Dear colleague,

The dc self-bias of your SF$_6$ etcher can be written with two voltages and one ratio. Below I derive that law, take each parameter to its small and large limits, locate the crossovers, and put in your amplitude of 500 V and symmetry ratio of 0.3. I take the drive to be a single sinusoid unless I add a harmonic explicitly.

\subsection*{The law and its premises}

Let the grounded electrode be at zero potential. The powered electrode is at $\eta+V(t)$, where $V(t)$ is the periodic rf waveform with zero mean and $\eta$ is the dc self-bias. A blocking capacitor carries no dc current and lets $\eta$ settle at a nonzero value. Write $S_p(t)\ge 0$ and $S_g(t)\ge 0$ for the magnitudes of the powered and grounded sheath voltages, each counted from the electrode up to the plasma. With no voltage across the bulk,
\begin{equation}
\eta+V(t)=S_g(t)-S_p(t).
\label{eq:loop}
\end{equation}

The second premise concerns timing. At the maximum $V_{\max}$ the powered sheath has collapsed to zero voltage and the grounded sheath is at its peak $G$. At the minimum $V_{\min}$ the grounded sheath has collapsed and the powered sheath is at its peak $P$. Hence
\begin{equation}
\eta+V_{\max}=G,\qquad \eta+V_{\min}=-P .
\label{eq:extrema}
\end{equation}
Define $a=G/P$. Eliminating $G$ and $P$ gives
\begin{equation}
\eta=-\frac{V_{\max}+a\,V_{\min}}{1+a}.
\label{eq:bias}
\end{equation}
Here $V_{\min}$ is a signed, negative number. For $V=V_0\cos\theta$ the law becomes $\eta=-V_0(1-a)/(1+a)$. Your setting gives $\eta=-269$ V, with peak sheath voltages $P=769$ V and $G=231$ V.

\subsection*{Dimensional analysis}

Equation \eqref{eq:bias} contains three voltages and one pure number. Take the peak-to-peak voltage $D=V_{\max}-V_{\min}$ as the scale and $w=V_{\max}/|V_{\min}|$ as the measure of waveform asymmetry. A waveform that has zero mean and is not constant has $V_{\max}>0>V_{\min}$, so $w$ is positive and finite. Then
\begin{equation}
\frac{\eta}{D}=\frac{a}{1+a}-\frac{w}{1+w}.
\label{eq:scaled}
\end{equation}
Three scaling statements follow:
\begin{itemize}
\item At fixed $a$ and fixed waveform shape, $\eta$ is proportional to the amplitude.
\item The bias vanishes at $w=a$. It is negative for $w>a$ and positive for $w<a$.
\item Exchanging $a$ and $w$ reverses the sign of $\eta/D$. Each limit in $a$ therefore has a counterpart in $w$.
\end{itemize}
Frequency, pressure and gas composition do not appear in \eqref{eq:scaled}. Within its premises, they can change $\eta/D$ at a fixed waveform through $a$ alone.

\subsection*{Small, large and central symmetry ratio}

Expanding \eqref{eq:bias} at both ends gives
\begin{equation}
\eta=-V_{\max}+aD-a^2D+\dots\quad(a\ll1),
\label{eq:small}
\end{equation}
\begin{equation}
\eta=-V_{\min}-\frac{D}{a}+\frac{D}{a^2}-\dots\quad(a\gg1).
\label{eq:large}
\end{equation}
In the first limit the powered sheath takes the whole peak-to-peak voltage, and in the second the grounded sheath does. Between them the natural variable is $\ln a$, because \eqref{eq:bias} is identical to
\begin{equation}
\eta=-\frac{V_{\max}+V_{\min}}{2}+\frac{D}{2}\tanh\!\left(\frac{\ln a}{2}\right).
\label{eq:tanh}
\end{equation}
Near $a=1$ this gives
\begin{equation}
\eta=-\frac{V_{\max}+V_{\min}}{2}+\frac{D}{4}\ln a-\frac{D}{48}(\ln a)^3+\dots
\label{eq:centre}
\end{equation}

To locate the crossover, keep the terms through $aD$ in \eqref{eq:small} and through $\ln a$ in \eqref{eq:centre}. Their errors have equal magnitude when
\begin{equation}
\frac{2a^2}{1+a}=\tanh\!\left(\frac{\ln a}{2}\right)-\frac{\ln a}{2}.
\label{eq:cross}
\end{equation}
For $0<a<1$ the left side rises from zero and the right side falls to zero, so there is one solution, $a_\times=0.245$. The symmetry $a\to1/a$ puts the upper crossover at $1/a_\times=4.08$. Neither value depends on the waveform. Your ratio lies above $a_\times$ and below 1, so the logarithmic form is the closer of the two truncated forms.

The self-bias $\eta$ is plotted against $a$ for the sinusoid with $V_0$ fixed at 500 V, from the full law and from the two truncated forms. The linear form runs above the full law and the logarithmic form below it. To the left of $a_\times$ the linear form is the closer one, and to the right, where your ratio lies, the logarithmic form is.

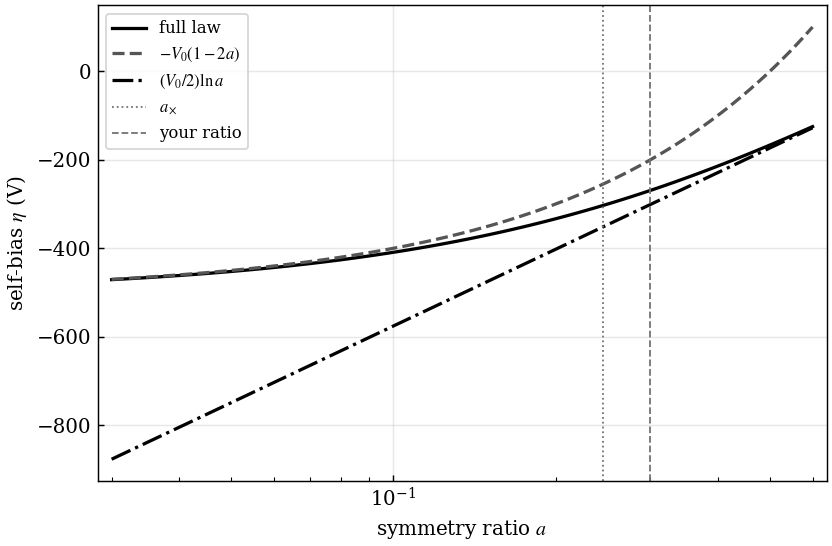

The table shows this for the sinusoid at your amplitude. The ratios other than your own are assumed values for the scan, and the biases are in volts.

\begin{center}
\begin{tabular}{cccc}
$a$ & Eq.~\eqref{eq:bias} & $-V_0(1-2a)$ & $(V_0/2)\ln a$\\
\hline
0.03 & $-471$ & $-470$ & $-877$\\
0.1 & $-409$ & $-400$ & $-576$\\
0.3 & $-269$ & $-200$ & $-301$\\
0.6 & $-125$ & $100$ & $-128$
\end{tabular}
\end{center}

The sensitivity follows by differentiation:
\begin{equation}
\frac{\partial\eta}{\partial\ln a}=\frac{aD}{(1+a)^2}.
\label{eq:sens}
\end{equation}
It is largest at $a=1$ and falls towards both ends. At your setting, an assumed fractional increase of 0.1 in $a$ raises $\eta$ by 17.8 V to first order, which makes the bias less negative.

\subsection*{How electrode area enters}

A simple model links $a$ to geometry. Let each sheath contain positive ions alone, at uniform densities $n_p$ and $n_g$, in front of flat electrodes of areas $A_p$ and $A_g$. Integrating the field over a sheath of charge $Q$, density $n$ and area $A$ gives the voltage
\begin{equation}
S=\frac{Q^2}{2e\varepsilon_0 nA^2}.
\label{eq:matrix}
\end{equation}
Let the summed charge of the two sheaths stay constant through the cycle. When one sheath collapses, the other holds all of it, so the two peak charges are equal and
\begin{equation}
a=\left(\frac{A_p}{A_g}\right)^2\frac{n_p}{n_g}.
\label{eq:area}
\end{equation}
If $q$ is the fraction of the charge in the grounded sheath, the right side of \eqref{eq:loop} is $P[aq^2-(1-q)^2]$. This rises steadily for $0\le q\le1$, so full collapse of each sheath falls at an extremum of $V(t)$. The model thus satisfies the timing premise.

For equal densities and a small area ratio $\rho=A_p/A_g$, the sinusoidal bias is $-V_0(1-2\rho^2+2\rho^4-\dots)$. The first correction is quadratic in $\rho$. Your $a$ corresponds to $\rho=0.548$ in this model, and the crossover $a_\times$ to $\rho=0.495$.

\subsection*{Waveform asymmetry}

At fixed $D$ and $a$, equation \eqref{eq:scaled} gives
\begin{equation}
\frac{\eta}{D}=\frac{a}{1+a}-w+\dots\ (w\ll1),\qquad
\frac{\eta}{D}=-\frac{1}{1+a}+\frac1w-\dots\ (w\gg1).
\label{eq:wave}
\end{equation}
By the exchange symmetry, the crossovers in $w$ lie at $a_\times$ and $1/a_\times$ as well. A sinusoid has $w=1$.

You can move $w$ with a second harmonic. Take $V=V_0(\cos\theta+r\cos2\theta)$ with $r\ge0$. The maximum is $V_0(1+r)$. With $c=\cos\theta$ the waveform is $V_0[c+r(2c^2-1)]$, whose stationary point $c=-1/(4r)$ enters the allowed range at $r=1/4$. Thus
\begin{equation}
V_{\min}=
\begin{cases}
-V_0(1-r), & r\le 1/4,\\
-V_0\left(r+\dfrac{1}{8r}\right), & r\ge 1/4.
\end{cases}
\label{eq:vmin}
\end{equation}
Insertion into \eqref{eq:bias} gives
\begin{equation}
\frac{\eta}{V_0}=
\begin{cases}
-\dfrac{1-a}{1+a}-r, & r\le1/4,\\[2ex]
-\dfrac{r(1-a)+1-a/(8r)}{1+a}, & r\ge1/4.
\end{cases}
\label{eq:harm}
\end{equation}
Up to $r=1/4$ the harmonic shifts the bias by $-rV_0$, whatever the value of $a$. For large $r$ and $a<1$ the leading term is $-rV_0(1-a)/(1+a)$ and its first correction is $-V_0/(1+a)$. The two are equal at $r=1/(1-a)$, which is 1.43 for your $a$. If you add an assumed harmonic of $r=0.2$ and $a$ stays fixed, the bias moves to −369 V.

\subsection*{Amplitude, residual sheath voltage and bulk voltage}

Now relax the two zero-voltage premises. Let each sheath retain a minimum voltage $s$, and let the bulk carry $+\beta V_0$ at $V_{\max}$ and $-\beta V_0$ at $V_{\min}$, counted from the powered to the grounded side, with $0\le\beta<1$. For the sinusoid the extremal conditions become
\begin{equation}
\eta+V_0=G-s+\beta V_0,\qquad \eta-V_0=-P+s-\beta V_0,
\label{eq:resid}
\end{equation}
and with $G=aP$ they give
\begin{equation}
\eta=-\left[(1-\beta)V_0+s\right]\frac{1-a}{1+a}.
\label{eq:corr}
\end{equation}
Relative to the ideal law, the correction is $s/V_0-\beta$. It vanishes at $V_0=s/\beta$. Below that amplitude the residual sheath voltage prevails, and above it the bulk voltage does.

With assumed values $s=20$ V and $\beta=0.1$, the cancellation lies at 200 V. Your amplitude is above it, and the corrected bias is −253 V, smaller in magnitude than the ideal value.

The limit of small amplitude needs care, because $a$ cannot then stay fixed: both peaks tend to $s$. The ratio of the excursions, $\kappa=(G-s)/(P-s)$, can stay fixed. With $U=(1-\beta)V_0$, equation \eqref{eq:resid} gives $G+P=2(U+s)$, and therefore
\begin{equation}
a=\frac{(1+\kappa)s+2\kappa U}{(1+\kappa)s+2U},\qquad
\eta=-U\,\frac{1-\kappa}{1+\kappa}.
\label{eq:kappa}
\end{equation}
At fixed $\kappa$, $s$ and $\beta$ the bias is linear in $V_0$, while $a$ drifts between two limits:
\begin{equation}
a=1-\frac{2(1-\kappa)}{1+\kappa}\frac{U}{s}+\dots\ (U\ll s),\qquad
a=\kappa+\frac{(1-\kappa^2)s}{2U}+\dots\ (U\gg s).
\label{eq:drift}
\end{equation}
The crossover is at $U=(1+\kappa)s/2$, where the powered-sheath excursion $P-s$ equals $s$. For your $a$ and the assumed $s$ and $\beta$, $\kappa=0.280$ and the crossover amplitude is 14.2 V, below your operating amplitude.

\subsection*{Reading the ratio from a measured bias}

Solving the ideal sinusoidal law for the ratio gives
\begin{equation}
a=\frac{V_0+\eta}{V_0-\eta}.
\label{eq:invert}
\end{equation}
If the residual and bulk voltages have the assumed values, the bias you record is the corrected one, and \eqref{eq:invert} returns 0.328 in place of 0.3. To recover the actual ratio, replace $V_0$ in \eqref{eq:invert} by $(1-\beta)V_0+s$.